\section{The narrow-stripe assumption in the far-field growth enhancement}

A mask stripe on which nothing grows leaves unused precursor in the gas, and this precursor raises the growth rate on the crystal at either side. Let $D$ be the diffusivity of the precursor in the gas, $k$ the rate constant for its incorporation at the crystal surface, and $L=D/k$. For a thick diffusion layer and a stripe of width $w\ll L$, the relative excess growth at a distance $|x|\gg w$ from the centre of the stripe is
\begin{equation}
u_0(x)=\frac{w}{\pi L}\,g\!\left(\frac{|x|}{L}\right),
\qquad
g(z)=\int_0^\infty\frac{\cos zt}{1+t}\,dt .
\label{eq:lead}
\end{equation}
We locate the step at which $w\ll L$ is used, derive the first correction in the ratio $\eta=w/L$, bound what remains, and evaluate the correction for a model of GaN growth beside an SiO$_2$ stripe.

\subsection*{The model as an integral equation}

The gas fills the half-space $y>0$. The mask covers $|x|<w/2$ in the plane $y=0$ and is infinitely long in the third direction. The surface is treated as flat. One dilute species limits the growth, and it moves by steady diffusion with constant $D$, without convection or reaction in the gas, so that its concentration $c(x,y)$ obeys Laplace's equation. The crystal takes it up at the rate $kc$ per unit area, with constant $k$, and the local growth rate is proportional to this uptake. The mask takes up nothing, and there is no migration along either surface. The boundary conditions at $y=0$ are therefore
\begin{equation}
L\,\frac{\partial c}{\partial y}=c\quad(|x|>w/2),
\qquad
\frac{\partial c}{\partial y}=0\quad(|x|<w/2).
\label{eq:bc}
\end{equation}
Without the mask the solution is $c_s(1+y/L)$, where $c_s$ is the surface concentration. A thick diffusion layer means that the thickness of the layer is taken to infinity at fixed $c_s$, with the disturbance caused by the mask remaining bounded. We write
\begin{equation}
c(x,y)=c_s\left[1+\frac{y}{L}+u(x,y)\right].
\end{equation}
The function $u$ is harmonic, and on the open crystal its surface value $u(x)\equiv u(x,0)$ is the relative excess growth rate.

The conditions \eqref{eq:bc} become $L\,\partial_y u=u$ on the crystal and $L\,\partial_y u=-1$ on the mask. They combine into
\begin{equation}
u-L\,\frac{\partial u}{\partial y}=s(x)\quad(y=0),
\qquad
s(x)=\begin{cases}1+u(x), & |x|<w/2,\\ 0, & |x|>w/2.\end{cases}
\label{eq:source}
\end{equation}
In this form the whole plane absorbs like the crystal, and the mask is a source that gives back what its footprint would have absorbed. The source strength $s$ is the concentration over the mask in units of $c_s$, and it is one of the unknowns.

With the transform $\hat u(q)=\int u(x)e^{-iqx}dx$, each Fourier component of a bounded harmonic function varies with height as $e^{-|q|y}$. Equation \eqref{eq:source} then gives $\hat u=\hat s/(1+|q|L)$, or
\begin{equation}
u(x)=\int_{-w/2}^{w/2}G(x-x')\,s(x')\,dx',
\qquad
G(x)=\frac{1}{\pi L}\,g\!\left(\frac{|x|}{L}\right).
\label{eq:conv}
\end{equation}
The transform of $G$ equals 1 at $q=0$, so $G$ has unit integral. It is the distribution along the plane of the uptake of material released at the origin. Let $K$ denote the integral operator in \eqref{eq:conv} with $x$ restricted to the mask. The source then obeys
\begin{equation}
s=1+Ks ,
\label{eq:inteq}
\end{equation}
and no condition on $w/L$ has been used so far.

We need some properties of $g$ and of a companion function $f$. Turning the path of integration onto the imaginary axis gives, for $z>0$,
\begin{equation}
g(z)+if(z)\equiv\int_0^\infty\frac{e^{izt}}{1+t}\,dt
=\int_0^\infty\frac{(t+i)\,e^{-zt}}{1+t^2}\,dt .
\label{eq:laplace}
\end{equation}
The last form shows that both functions are positive, decreasing and convex, and that
\begin{equation}
f(0)=\frac{\pi}{2},\qquad f'=-g,\qquad g'=f-\frac1z,\qquad g''=\frac{1}{z^2}-g .
\label{eq:deriv}
\end{equation}
In terms of $\mathrm{Si}(z)=\int_0^z t^{-1}\sin t\,dt$ and $\mathrm{Ci}(z)=-\int_z^\infty t^{-1}\cos t\,dt$,
\begin{align}
g(z)&=-\mathrm{Ci}(z)\cos z-\left[\mathrm{Si}(z)-\frac{\pi}{2}\right]\sin z,\\
f(z)&=\mathrm{Ci}(z)\sin z-\left[\mathrm{Si}(z)-\frac{\pi}{2}\right]\cos z .
\end{align}
The series of these integrals give, with Euler's constant $\gamma$,
\begin{equation}
g(z)=-\ln z-\gamma+\frac{\pi z}{2}
+\frac{z^2}{2}\left(\ln z+\gamma-\frac32\right)-\frac{\pi z^3}{12}+O(z^4\ln z),
\label{eq:series}
\end{equation}
while expanding $1/(1+t^2)$ in \eqref{eq:laplace} gives $g=z^{-2}-6z^{-4}+\dots$ for large $z$. Thus \eqref{eq:lead} is logarithmic, $u_0\simeq(w/\pi L)[\ln(L/|x|)-\gamma]$, for $w\ll|x|\ll L$, and falls as $wL/(\pi x^2)$ for $|x|\gg L$.

\subsection*{Where the assumption enters}

Two separate steps lead from \eqref{eq:conv} to \eqref{eq:lead}. The first is to expand $G(x-x')$ in powers of $x'$. The source is even, so the odd terms drop out. Denote averages over the mask by an overbar, and let $\sigma^2=\overline{x'^2s}/\bar s$. With $z=|x|/L$ and \eqref{eq:deriv},
\begin{equation}
u(x)=\bar s\,u_0(x)\,[1+\beta(x)+\dots],
\qquad
\beta=\frac{\sigma^2}{2L^2}\,\frac{g''(z)}{g(z)}
=\frac{\sigma^2}{2L^2}\left[\frac{1}{z^2g(z)}-1\right].
\label{eq:far}
\end{equation}
By \eqref{eq:laplace}, $g''/g$ is the mean of $t^2$ with the weight $te^{-zt}/(1+t^2)$. The factor $1/(1+t^2)$ decreases with $t$, so this mean is less than the mean $6/z^2$ obtained with the weight $te^{-zt}$. Since $s$ is positive, $\sigma^2\le w^2/4$, and hence $\beta<3w^2/(4x^2)$ whatever the value of $\eta$. Dropping $\beta$ thus uses the condition $|x|\gg w$ and leaves $w/L$ free.

The second step is to put $\bar s=1$, and this is where $w\ll L$ enters. It replaces the concentration over the mask by the value $c_s$ that would hold there if the mask were absent. The mask, however, raises the concentration over itself as well as over its surroundings. Equation \eqref{eq:far} shows the effect of keeping this rise: the far field retains its dependence on $x$, and the width in the prefactor of \eqref{eq:lead} is replaced by an effective width $\bar s\,w$. The problem reduces to finding one number, $\bar s$, as a function of $\eta$.

\subsection*{The first correction}

One iteration of \eqref{eq:inteq} gives $s\simeq1+p$, where $p=K1$ is the disturbance produced on the mask by a uniform unit source. We split the integral at $x'=x$ and use $f'=-g$ and $f(0)=\pi/2$ on each part:
\begin{equation}
p(x)=\int_{-w/2}^{w/2}G(x-x')\,dx'
=1-\frac1\pi\left[f\!\left(\frac{\eta}{2}+\frac{x}{L}\right)+f\!\left(\frac{\eta}{2}-\frac{x}{L}\right)\right].
\label{eq:p}
\end{equation}
Because $f$ is convex, $p$ is greatest at the centre of the stripe, where it takes the value
\begin{equation}
M=1-\frac{2}{\pi}\,f\!\left(\frac{\eta}{2}\right)<1 .
\label{eq:M}
\end{equation}
The average of $p$ requires the integral of $f$. By \eqref{eq:deriv}, $f$ is the derivative of $g+\ln z$, which tends to $-\gamma$ as $z\to0$. Therefore
\begin{equation}
m\equiv\bar p=1-\frac{2}{\pi\eta}\int_0^\eta f(z)\,dz
=1-\frac{2}{\pi\eta}\left[g(\eta)+\ln\eta+\gamma\right].
\label{eq:m}
\end{equation}
When the series \eqref{eq:series} is inserted, its linear term cancels the leading 1, and
\begin{equation}
m=m_1+\frac{\eta^2}{6}+O(\eta^3\ln\eta),
\qquad
m_1=\frac{\eta}{\pi}\left(\ln\frac1\eta+\frac32-\gamma\right).
\label{eq:m1}
\end{equation}
To first order $\bar s=1+m_1$, and the excess growth at $|x|\gg w$ becomes
\begin{equation}
u(x)\simeq\frac{w}{\pi L}\,g\!\left(\frac{|x|}{L}\right)
\left[1+\frac{w}{\pi L}\left(\ln\frac{L}{w}+\frac32-\gamma\right)\right].
\label{eq:result}
\end{equation}
The correction is positive, and its order is $\eta\ln(1/\eta)$. The logarithm arises because any two points of a narrow mask lie within the logarithmic range of $G$. The constant $3/2$ is the mean of $\ln(w/|x-x'|)$ over all pairs of such points. Unlike $\beta$, the relative correction does not die away with distance from the stripe.

\subsection*{Bounds on the remainder}

The higher iterations can be bounded without evaluating them. The kernel of $K$ is positive and $K1\le M$, so $0\le K^n1\le M^n$. Since $M<1$, the series $s=\sum_{n\ge0}K^n1$ converges for every $\eta$, and
\begin{equation}
1\le s(x)\le\frac{1}{1-M}.
\label{eq:srange}
\end{equation}
Define the scalar product $\langle a,b\rangle=\overline{ab}$, for which $K$ is symmetric because $G$ is even. Averaging \eqref{eq:inteq} over the mask gives
\begin{equation}
\bar s=1+\langle1,Ks\rangle=1+\langle p,s\rangle ,
\label{eq:mean}
\end{equation}
and with \eqref{eq:srange} it follows that $\bar s-1\le m/(1-M)$.

For a lower bound consider the symmetric form $B(a,b)=\langle a,(1-K)b\rangle$. If $a$ is continued by zero outside the mask, Parseval's theorem gives
\begin{equation}
B(a,a)=\frac{1}{2\pi w}\int_{-\infty}^{\infty}\frac{|q|L}{1+|q|L}\,|\hat a(q)|^2\,dq\ge0 .
\end{equation}
The Cauchy--Schwarz inequality therefore applies: $B(1,s)^2\le B(1,1)\,B(s,s)$. Since $(1-K)s=1$, the three quantities are $B(1,s)=1$, $B(1,1)=1-m$ and $B(s,s)=\bar s$, so that $\bar s\ge1/(1-m)$. Together the two bounds read
\begin{equation}
\frac{m}{1-m}\le\bar s-1\le\frac{m}{1-M}.
\label{eq:bounds}
\end{equation}
For small $\eta$, integrating \eqref{eq:series} to obtain $f$ gives $M\simeq(\eta/\pi)[\ln(2/\eta)+1-\gamma]$, which is of the same order as $m$. Both bounds are then $m_1+O(\eta^2\ln^2\eta)$. This establishes that \eqref{eq:result} contains the whole first-order correction, and that the remainder in its bracket is of order $\eta^2\ln^2\eta$.

\subsection*{The correction as a mass balance}

Because $G$ is even and has unit integral, $p(x')$ is also the fraction of the material released at $x'$ that is absorbed within the footprint of the mask. The fraction $1-p(x')$ reaches the open crystal. Integrating \eqref{eq:conv} over the open surface and using \eqref{eq:mean},
\begin{equation}
\int_{|x|>w/2}u(x)\,dx=w\,\langle1-p,s\rangle=w .
\label{eq:sum}
\end{equation}
The total excess growth on the crystal equals the growth that the mask suppresses, for every $\eta$.

If $s$ is replaced by 1, the same integral is $w(1-m)$. The narrow-stripe assumption thus loses a fraction $m$ of the displaced material, by letting it be absorbed on a strip that in fact absorbs nothing. The first correction releases this fraction again. Part of the second release falls on the footprint in its turn, and so on. If each release were spread uniformly over the mask, the total would be $1+m+m^2+\dots=1/(1-m)$, which is the lower bound on $\bar s$ found above.

\subsection*{Size of the correction for GaN beside an oxide stripe}

Take an SiO$_2$ stripe of width $w=4\,\mu$m on GaN, with the gallium-bearing species limiting the growth. As assumed parameters of the model we choose $D=1$~cm$^2$/s and $k=5$~m/s; the numbers that follow belong to this model. They give $L=20\,\mu$m and $\eta=0.200$.

The prefactor in \eqref{eq:lead} is $\eta/\pi=0.0637$, and the logarithmic factor in \eqref{eq:m1} is $2.53$. The first correction therefore raises the far-field excess growth by $m_1=16.1\,\%$ of its value. Equations \eqref{eq:M} and \eqref{eq:m} give $M=0.1781$ and $m=0.1672$, and the bounds \eqref{eq:bounds} become
\begin{equation}
0.2008\le\bar s-1\le 0.2034.
\end{equation}
Solving \eqref{eq:inteq} numerically, with $s$ constant on each of 12 equal cells and the equation averaged over each cell, gives $\bar s-1=0.2009$, inside these bounds. With this value the stripe acts in the far field as a source of effective width $4.80\,\mu$m. The first-order term supplies $80\,\%$ of the full correction. Most of the rest comes from the repeated releases, whose sum $m^2/(1-m)$ is $0.0336$.

The following table gives the excess growth, as a percentage of the growth rate on the unmasked crystal, in lowest order, in first order and with the numerical $\bar s$. The last column is the relative term $\beta$ of \eqref{eq:far}, evaluated with the value $\sigma^2=w^2/12$ of a uniform source.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ ($\mu$m) & $u_0$ (\%) & $(1+m_1)u_0$ (\%) & $\bar s\,u_0$ (\%) & $\beta$ (\%)\\
\hline
10 & 4.28 & 4.97 & 5.14 & 0.824\\
20 & 2.19 & 2.54 & 2.63 & 0.319\\
40 & 0.920 & 1.07 & 1.11 & 0.122\\
100 & 0.216 & 0.251 & 0.259 & 0.030\\
\hline
\end{tabular}
\end{center}

At each of these distances $m_1$ is more than ten times $\beta$. Of the two steps that led to \eqref{eq:lead}, the replacement of $\bar s$ by 1 causes the larger error here. It also carries over to a value of $L$ deduced from the profile. For $|x|\gg L$ the excess growth is $\bar s\,wL/(\pi x^2)$, so identifying its coefficient with $wL/\pi$ returns $\bar s L=24.0\,\mu$m in place of $20\,\mu$m.

The correction depends on $D$ and $k$ through their ratio. For the same stripe and three other assumed values of $L$, it is as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$L$ ($\mu$m) & $\eta$ & $m_1$ (\%) & $m/(1-m)$ (\%) & $m/(1-M)$ (\%)\\
\hline
10 & 0.40 & 23.4 & 34.5 & 35.4\\
50 & 0.080 & 8.78 & 9.75 & 9.80\\
200 & 0.020 & 3.08 & 3.18 & 3.19\\
\hline
\end{tabular}
\end{center}

Since $f$ decreases, $m$ and $M$ both increase with $\eta$, and so does the upper bound in \eqref{eq:bounds}. Setting that bound equal to a tolerance turns $w\ll L$ into a sufficient condition within the model. The correction $\bar s-1$ is below $10\,\%$ when $L/w$ exceeds $12.2$, and below $1\,\%$ when $L/w$ exceeds $200$. For the $4\,\mu$m stripe these conditions require $L$ to exceed $48.7\,\mu$m and $801\,\mu$m, respectively.

The plot below shows the two bounds \eqref{eq:bounds} and the first-order term $m_1$ against $\eta$, with horizontal lines at the tolerances of 10 and 1\,\% and a vertical line at the GaN example, $\eta=0.200$. The three curves merge for a narrow stripe, and $m_1$ falls increasingly short as $\eta$ grows. The bounds stay close together over the whole range: even at $\eta=1$ they confine $\bar s-1$ between 71 and 76\,\%, whereas $m_1$ gives only 29\,\%.

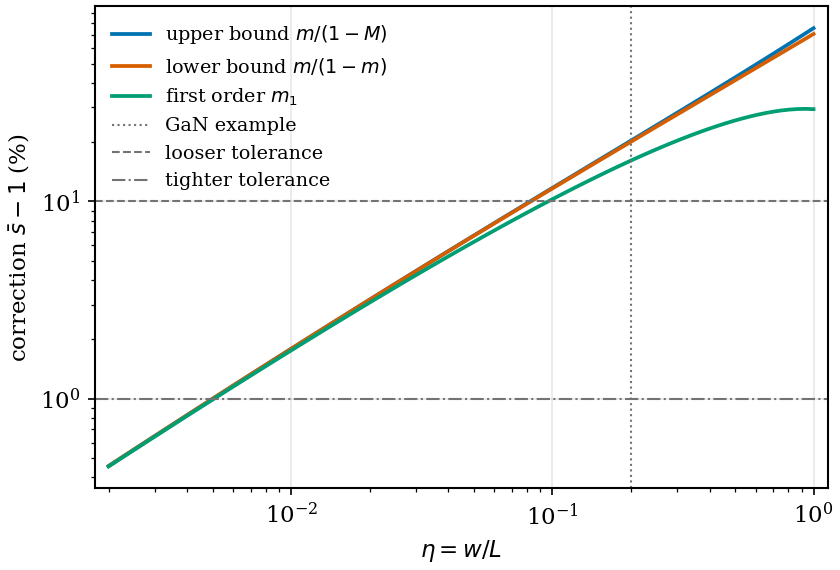

